# When dry silicon nanowires stay zipped

Dear colleague,

Two neighbouring nanowires that have been drawn together side by side can stay joined after the liquid has gone if they are long enough. Below I derive the length they need. The adhesion acts along a narrow strip whose width is set by the elasticity of the wires themselves, so the contact comes first and the bending second.

## Premises and conventions

1. The wires are identical round cylinders of radius $r$ and length $L$. They stand parallel on a rigid base in which their feet are clamped. The gap between their facing surfaces is $d$.
2. The material is isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$. I write $E'=E/(1-\nu^2)$.
3. $G$ is the work of adhesion, the energy per area of joined interface needed to separate the two faces reversibly in the dry state. For two identical faces of surface energy $\gamma$ that leave no interface energy when joined, $G=2\gamma$. Attraction across open gaps is left out.
4. The contact strip has width $2a$ with $a\ll r$. The zipped part is long compared with $a$, and its contact deforms in plane strain.
5. The wires bend as slender beams with small slopes. From the feet up to a height $x$ they are apart; from $x$ to $L$ they are zipped. At the zip edge each wire has moved by $d/2$ and is vertical again. The separate energy of the edge zone is left out.
6. No liquid and no outside force acts. Energies are counted from two straight, separate wires.

The length sought is called $s$. A zipped equilibrium will turn out to require $L>s$.

## Step 1: the pressure in the contact strip

In the zipped part the wires are straight, so beam theory gives no distributed lateral force there. The contact therefore carries zero net load per length: compression in the middle of the strip is balanced by tension near its rims.

By mirror symmetry the strip is flat and free of shear traction. Let $t$ be the coordinate across the strip, with $t=0$ at its middle. Since $a\ll r$, each undeformed surface is the parabola $t^2/(2r)$, and each body may be treated as a half-space. If the axis of each wire has moved closer to the mirror plane by $u_0$, flatness requires the surface displacement into the body to be

$$u(t)=u_0-\frac{t^2}{2r},\qquad |t|<a. \tag{1}$$

Flamant's solution for a line load on an isotropic half-space in plane strain gives the displacement due to a pressure $p$ (positive in compression):

$$u(t)=-\frac{2}{\pi E'}\int_{-a}^{a}p(t')\ln|t-t'|\,dt'. \tag{2}$$

The additive constant of that solution multiplies the net load. It drops out here, because the net load is zero and displacements are counted from the distant interior.

Now put $t=a\cos\varphi$ and $t'=a\cos\theta$, and expand

$$p(a\cos\theta)\,a\sin\theta=\sum_{n\ge 0}q_n\cos n\theta .$$

The net load is $\pi q_0$, so $q_0=0$. The Fourier expansion of the logarithm is

$$\ln|\cos\varphi-\cos\theta|=-\ln 2-2\sum_{n\ge1}\frac{\cos n\varphi\,\cos n\theta}{n}.$$

With $\int_0^\pi\cos^2 n\theta\,d\theta=\pi/2$, equation (2) becomes

$$u=\frac{2}{E'}\sum_{n\ge1}\frac{q_n}{n}\cos n\varphi .$$

The required shape (1) reads, in the same variable,

$$u=u_0-\frac{a^2}{4r}-\frac{a^2}{4r}\cos 2\varphi .$$

Comparing coefficients gives

$$u_0=\frac{a^2}{4r},\qquad q_2=-\frac{E'a^2}{4r},$$

and all other $q_n$ vanish. Since $-\cos2\theta=1-2\cos^2\theta$, the pressure is

$$p(t)=\frac{E'}{4r}\,\frac{a^2-2t^2}{\sqrt{a^2-t^2}}. \tag{3}$$

It is compressive for $|t|<a/\sqrt2$ and tensile outside that range, as the zero net load demands.

## Step 2: the adhesion energy per length

A linearly elastic body loaded from its unstressed state stores half the product of final traction and final displacement. For two identical bodies the halves add up to one whole:

$$e_{\rm el}=\int_{-a}^{a}p\,u\,dt
=\int_0^\pi\left(-\frac{E'a^2}{4r}\cos2\theta\right)\left(-\frac{a^2}{4r}\cos2\theta\right)d\theta
=\frac{\pi E'a^4}{32r^2}.$$

Joining a strip of width $2a$ gains $2aG$ per length. The total contact energy per length is therefore

$$e(a)=\frac{\pi E'a^4}{32r^2}-2aG .$$

The strip takes the width that minimises $e$. Setting the derivative to zero,

$$\frac{\pi E'a^3}{8r^2}=2G
\quad\Longrightarrow\quad
a=\left[\frac{16(1-\nu^2)Gr^2}{\pi E}\right]^{1/3}. \tag{4}$$

The second derivative, $3\pi E'a^2/(8r^2)$, is positive, so this is a minimum. At this width the elastic term equals $aG/2$. The energy released per length of zip, $Y=-e$, is then

$$Y=2aG-\tfrac12aG=\tfrac32\,G\left[\frac{16(1-\nu^2)Gr^2}{\pi E}\right]^{1/3}. \tag{5}$$

A quarter of the surface energy gained is thus stored as elastic deformation of the contact. That is where the factor $3/2$ comes from.

## Step 3: the bending energy

Let $z$ be the height above the base and $w(z)$ the deflection of one wire towards its neighbour. Between the foot and the zip edge no lateral load acts, so $w''''=0$ and $w$ is a cubic. The four conditions are

$$w(0)=0,\quad w'(0)=0,\quad w(x)=\frac d2,\quad w'(x)=0 .$$

I have set the deflection to $d/2$. The contact brings each axis closer by a further $u_0=a^2/(4r)$, which is dropped on the premise $u_0\ll d/2$; the numbers below test it. The cubic that meets the four conditions is

$$w(z)=\frac d2\left(\frac{3z^2}{x^2}-\frac{2z^3}{x^3}\right),\qquad
w''(z)=\frac{d}{2x^2}\left(6-\frac{12z}{x}\right).$$

With $I$ the second moment of area of the cross-section, the energy of one wire is

$$\frac{EI}{2}\int_0^x (w'')^2dz=\frac{EI}{2}\cdot\frac{d^2}{4x^4}\cdot12x=\frac{3EId^2}{2x^3}.$$

A round section has

$$I=\int_0^{2\pi}\!\!\int_0^r\rho^3\sin^2\theta\,d\rho\,d\theta=\frac{\pi r^4}{4}.$$

The two wires together therefore store

$$U_{\rm b}(x)=\frac{3EId^2}{x^3}=\frac{3\pi Er^4d^2}{4x^3}. \tag{6}$$

## Step 4: where the zip edge comes to rest

The zipped length is $L-x$, so the energy of the pair is

$$U(x)=\frac{3\pi Er^4d^2}{4x^3}-Y(L-x),\qquad 0<x<L. \tag{7}$$

Its derivative is

$$U'(x)=Y-\frac{9\pi Er^4d^2}{4x^4}.$$

The second term is the bending energy released when the edge climbs by a unit of length; the first is the adhesion energy that this costs. They balance at $x=s$, with

$$\boxed{\,s^4=\frac{9\pi Er^4d^2}{4Y}\,} \tag{8}$$

Since $U''(x)=9\pi Er^4d^2/x^5>0$, the balance point is a minimum, and there is one such point.

If $L>s$, the edge can rest at height $s$, leaving a length $L-s$ zipped. If $L\le s$, then $U'(x)<0$ for every $x<L$: the edge runs up to the tips and the line contact is lost. Zipped wires therefore persist only if $L>s$. Whether a contact at the tips alone could survive is a different problem, since a tip contact need not hold the wires vertical.

## Step 5: the explicit law

Inserting (5) into (8) gives $s^4=3\pi Er^4d^2/(2Ga)$. Cubing this and using (4) for $a^3$,

$$s=\left[\frac{27\,\pi^4E^4r^{10}d^6}{128\,(1-\nu^2)\,G^4}\right]^{1/12}. \tag{9}$$

At fixed $\nu$ the scaling is

$$s\propto E^{1/3}\,r^{5/6}\,d^{1/2}\,G^{-1/3}.$$

The modulus enters twice. The bending stiffness contributes $E^{1/4}$. The contact contributes another $E^{1/12}$, because a stiffer wire flattens less and offers a narrower strip to the adhesion. For the same reason $G$ appears with the power $-1/3$ and not $-1/4$: weaker adhesion also narrows the strip. Doubling $s$ through the surface treatment takes an eightfold reduction of $G$; doubling it through the spacing takes a fourfold gap.

## Step 6: persisting is not the same as being favoured

At the minimum, (8) makes the bending energy equal to $Ys/3$. Hence

$$U(s)=\frac{Ys}{3}-Y(L-s)=Y\left(\frac{4s}{3}-L\right). \tag{10}$$

The zipped pair has less energy than two separate straight wires if $L>4s/3$. For $s<L<4s/3$ it has more, yet it still sits in a minimum with respect to the position of the edge. To open the zip completely, the edge must be pushed up to the tips, which costs

$$\Delta U=U(L)-U(s)=Y\left(\frac{s^4}{3L^3}+L-\frac{4s}{3}\right). \tag{11}$$

In this window the outcome depends on history: a pair that was pulled together by the drying liquid can remain zipped, although separate wires would have the lower energy.

## A pair of silicon nanowires

Take vertical wires with $r=$ 25 nm, $d=$ 80 nm and $L=$ 2000 nm. For the dried surfaces I use an assumed work of adhesion $G=$ 0.2 J/m², so the lengths below are those of the model.

The compiled stiffnesses of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Premise 2 asks for an isotropic solid, so I replace the stiffness tensor by its average over all orientations. Rotations leave the traces $C_{iijj}$ and $C_{ijij}$ (summed over repeated indices) unchanged. With bulk modulus $\kappa$ and shear modulus $\mu$ of the averaged solid, this means

$$9\kappa=3C_{11}+6C_{12},\qquad 3\kappa+10\mu=3C_{11}+6C_{44},$$

and therefore

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

The isotropic relations

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}$$

then give $E=$ 166 GPa and $\nu=$ 0.218.

The chain of results is:

| Quantity | From | Value |
|---|---|---|
| half-width of contact $a$ | (4) | 1.54 nm |
| adhesion energy per length $Y$ | (5) | 0.462 nJ/m |
| dry sticking length $s$ | (8) | 1590 nm |
| length still zipped, $L-s$ | (8) | 414 nm |
| length for equal energies, $4s/3$ | (10) | 2120 nm |
| energy above separate wires, $U(s)$ | (10) | 333 eV |
| energy to push the edge to the tips, $\Delta U$ | (11) | 429 eV |

The premises can be checked against these values. The ratio $a/r$ is 0.062, and the neglected approach $u_0$ is 0.024 nm, less than a hundredth of $d/2$. The steepest slope of the bent wires, $3d/(4s)$, reached halfway up the free part, is 0.038. The free part is 63 radii long, and the zipped part is more than a hundred times longer than $a$.

Your wires in this example fall into the window $s<L<4s/3$. Once zipped they stay zipped, even though they would have less energy apart. To remove the zipped equilibrium at the same geometry, $s$ must be raised to $L$. By the scaling $s\propto G^{-1/3}$ this happens at

$$G_{\rm c}=G\left(\frac sL\right)^3,$$

which is 0.0998 J/m² here. With a surface treatment that brings the work of adhesion to this value or below, the model leaves the pair no line contact in which to rest after drying.

At $G=$ 0.2 J/m² the energy has a minimum above that of separate straight wires; with stronger adhesion the minimum lies below it, and with the weakest adhesion shown the energy falls all the way to the tips. The curves give $U(x)$ from (7) for three values of $G$, with $r=$ 25 nm, $d=$ 80 nm, $L=$ 2000 nm and the elastic constants of silicon held fixed.

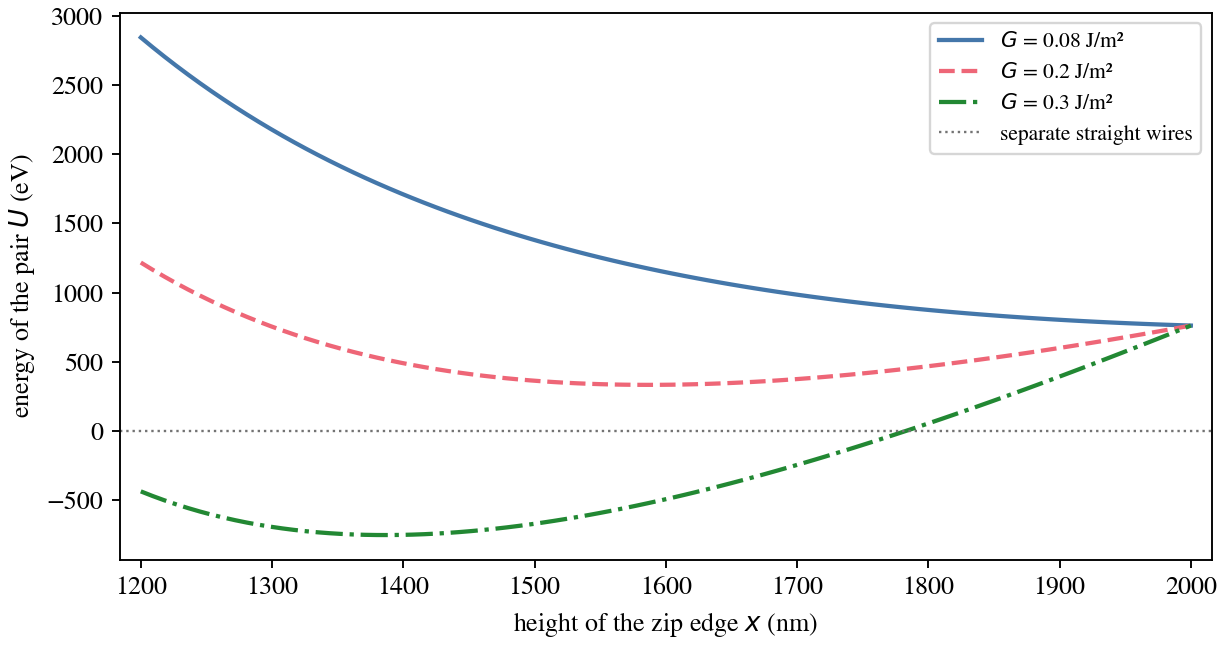

